# Fourth-order TCL generator: how a flux qubit's relaxation responds

## Question

A model flux qubit at its symmetry point has $H=\frac{\hbar}{2}(\Delta\sigma_z+\sigma_xX)+H_B$, with $X$ linear in the coordinates of a thermal oscillator bath. The symmetrised correlation function of $X$ is

$$S(t)=\int_0^\infty J(\omega)\coth\frac{\hbar\omega}{2k_BT}\cos\omega t\,d\omega,\qquad J(\omega)=\frac{2\alpha\omega}{1+\omega^2/\omega_c^2}.$$

The reference point is $\alpha$ = 0.05, with assumed values $\Delta/2\pi$ = 5 GHz, $\omega_c/2\pi$ = 100 GHz and $T$ = 20 mK. How do the population relaxation rate and its fourth-order part respond if we halve $\alpha$, double $\omega_c$, double $\Delta$, lower $\omega_c$ to $2\Delta$, or heat the bath to 500 mK?

## The generator

In the interaction picture $\dot\rho=L(t)\rho$. Define $P\rho=\mathrm{Tr}_B\rho\otimes\rho_B$, $Q=1-P$, $L=L(t)$, $L_i=L(t_i)$ and $\langle\cdots\rangle=P\cdots P$. The initial state factorises, and odd moments vanish.

The Dyson series gives $P\rho(t)=\Phi(t)\rho(0)$ with $\Phi=P+\Phi_2+\Phi_4+\dots$ Where $\Phi$ is invertible on the range of $P$, the time-convolutionless (TCL) generator is $K=\dot\Phi\Phi^{-1}$. Hence $K_2=\dot\Phi_2=\int_0^t\langle LL_1\rangle dt_1$ and $K_4=\dot\Phi_4-\dot\Phi_2\Phi_2$. The integration time in $\dot\Phi_2$ can lie after, between or before the two ordered times in $\Phi_2$, which produces three products:

$$K_4=\int_{t>t_1>t_2>t_3>0}\Big[\langle LL_1L_2L_3\rangle-\langle LL_1\rangle\langle L_2L_3\rangle-\langle LL_2\rangle\langle L_1L_3\rangle-\langle LL_3\rangle\langle L_1L_2\rangle\Big]dt_1dt_2dt_3.$$

The bracket is the ordered cumulant. The Nakajima–Zwanzig kernel, which acts on the earlier state $P\rho(t_3)$, contains $PLQL_1QL_2QL_3P$ and so subtracts the first product alone.

## The relaxation rate

Even products of $L$ do not mix populations with coherences. The polarisation therefore decays towards its stationary value at the rate $\gamma=-K_{zz}$, where $zz$ denotes the $\sigma_z\to\sigma_z$ element.

By Wick's theorem, each bath pair contributes a qubit commutator at its later time. At its earlier time it contributes either a commutator weighted by $S$ or an anticommutator. Starting from $\sigma_z$, an anticommutator gives zero or a multiple of the identity, which the next commutator removes. With $t_0=t$, $S_{ij}=S(t_i-t_j)$ and $c_{ij}=\cos\Delta(t_i-t_j)$, this leaves

$$\langle L_iL_j\rangle_{zz}=-S_{ij}c_{ij},\qquad\langle LL_1L_2L_3\rangle_{zz}=c_{01}c_{23}(S_{01}S_{23}+S_{02}S_{13}+S_{03}S_{12}).$$

The ordered cumulant becomes

$$S_{02}S_{13}(c_{01}c_{23}-c_{02}c_{13})+S_{03}S_{12}(c_{01}c_{23}-c_{03}c_{12}).$$

For $T>0$, $S$ decays exponentially and we can take $t\to\infty$. Call the two arguments of $S$ $p>q$ and integrate over the remaining time:

$$\gamma_4=-\frac12\int_{p>q>0}S(p)S(q)\left[\frac{\sin\Delta(p+q)}{\Delta}-(p+q)\cos\Delta(p+q)\right]dp\,dq.$$

The integrand is symmetric in $p$ and $q$. Defining $R+iI=\int_0^\infty S(t)e^{i\Delta t}dt$, we obtain

$$\gamma_2=R,\qquad\gamma_4=\frac{\Delta}{2}\frac{\partial}{\partial\Delta}\frac{RI}{\Delta}.$$

Write $r=\gamma_4/\gamma_2$. A single exponential $S\propto e^{-t/\tau_B}$ gives $r=-2(\tau_B/\tau_R)\,\Delta^2\tau_B^2/(1+\Delta^2\tau_B^2)$, with $\tau_R=1/\gamma_2$.

For the Ohmic bath, set $\eta=\hbar\Delta/k_BT$, $y=\eta/2\pi$, $x=y\omega_c/\Delta$ and $D=1/(1+\Delta^2/\omega_c^2)$. Expanding the coth in its poles and integrating term by term gives $I$ through the digamma function $\psi$:

$$R=\pi\alpha\Delta D\coth\frac\eta2,\qquad I=-2\alpha\Delta D\Lambda,\qquad\Lambda=\psi(1+x)-\frac1{2x}-\mathrm{Re}\,\psi(1+iy).$$

Differentiation yields

$$r=-\alpha D\,(g\Lambda-m),\qquad g=1-\frac{\eta}{\sinh\eta}-4(1-D),\qquad m=-y\,\mathrm{Im}\,\psi'(1+iy).$$

These are the long-time rates through order $\alpha^2$.

## Predictions by reasoning

In a cold bath ($x,y\gg1$), $\Lambda\to\ln(\omega_c/\Delta)$, $m\to1$ and $g\to4D-3$. If also $\omega_c\gg\Delta$,

$$\gamma_2\approx\pi\alpha\Delta,\qquad r\approx-\alpha\left[\ln(\omega_c/\Delta)-1\right].$$

At the reference point this predicts $r\approx$ -10.0 %: the fourth order slows relaxation.

1. **Halve $\alpha$.** Both $\gamma_2$ and $r$ halve. The negative correction weakens, so the total rate falls by less than half.
2. **Double $\omega_c$.** The limiting $\gamma_2$ is unchanged, but $r$ drops by $\alpha\ln2$, or 3.5 percentage points. Relaxation slows.
3. **Double $\Delta$.** Now $\gamma_2$ about doubles and $r$ rises by $\alpha\ln2$, so the total rate more than doubles.
4. **Lower $\omega_c$ to $2\Delta$.** With $D=4/5$, $\gamma_2$ falls by about a fifth. Since $g\approx1/5$, $m$ outweighs $g\Lambda$ and $r$ changes sign, to about 3.4 %.
5. **Heat the bath.** With $\eta$ = 0.48, $\gamma_2$ grows by about $2/\eta$ = 4.2. For small $\eta$, $g\approx\eta^2/6-4(1-D)$ and $m\approx2\zeta(3)y^2$. At 500 mK both are small and $\Lambda$ is of order one, so $r$ is close to zero.

## Calculation

The full expressions give the following values, with changes measured from the reference point.

| Case | $\gamma_2$ (ns⁻¹) | $r$ (%) | Change of $\gamma_2$ (%) | Change of $\gamma_2+\gamma_4$ (%) |
|---|---|---|---|---|
| Reference | 4.92 | -9.93 | 0 | 0 |
| 1. $\alpha$ halved | 2.46 | -4.97 | -50.0 | -47.2 |
| 2. $\omega_c$ doubled | 4.93 | -13.51 | 0.2 | -3.8 |
| 3. $\Delta$ doubled | 9.77 | -6.03 | 98.5 | 107.1 |
| 4. $\omega_c=2\Delta$ | 3.95 | 3.27 | -19.8 | -8.0 |
| 5. Heated | 20.9 | -0.06 | 324.7 | 371.2 |

Every predicted sign is confirmed. The shifts of $r$ in cases 2 and 3, and its value in case 4, agree with the predictions to within a fifth. Heating reduces $|r|$ to less than a hundredth of its reference value.

In case 2 the fourth order reverses the sign of the response: $\gamma_2$ rises slightly while $\gamma_2+\gamma_4$ falls. There $|r|$ grows although $\gamma_2/\omega_c$ about halves. The single-exponential estimate of $r$ by $\tau_B/\tau_R$ therefore does not carry over to this cold Ohmic model with $\tau_B=1/\omega_c$; for $\omega_c\gg\Delta$ the correction is $r\approx-\alpha[\ln(\omega_c/\Delta)-1]$.

The plot below shows $r$ against the cutoff, from $\omega_c=2\Delta$ upwards, at fixed $\alpha$ = 0.05 and $\Delta/2\pi$ = 5 GHz. At 20 mK the full result is positive at the lowest cutoffs, changes sign and then approaches the logarithmic limit. At 500 mK, $r$ is close to zero at the reference cutoff of 100 GHz and above, but becomes appreciably negative as $\omega_c$ falls towards $2\Delta$.

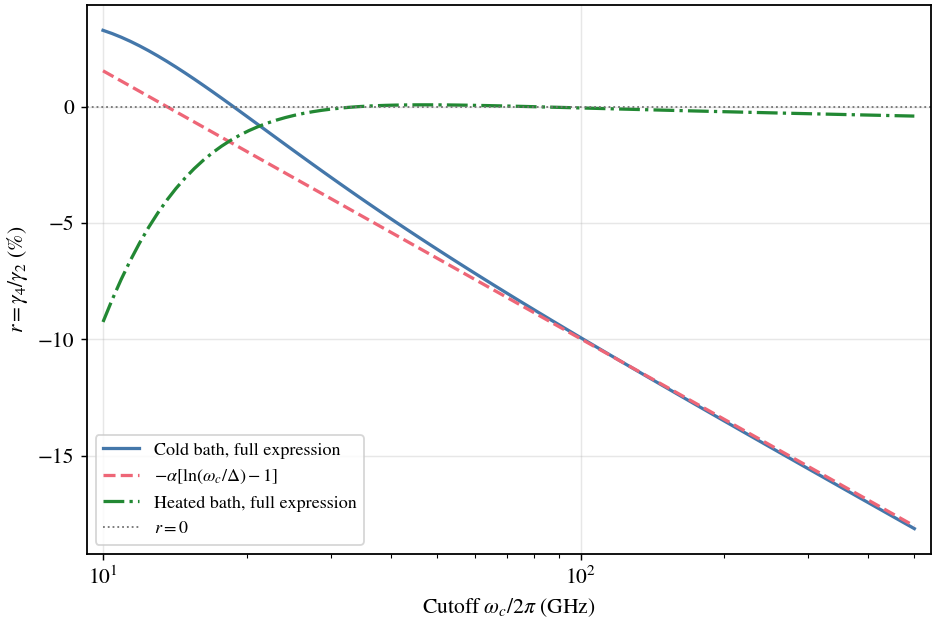

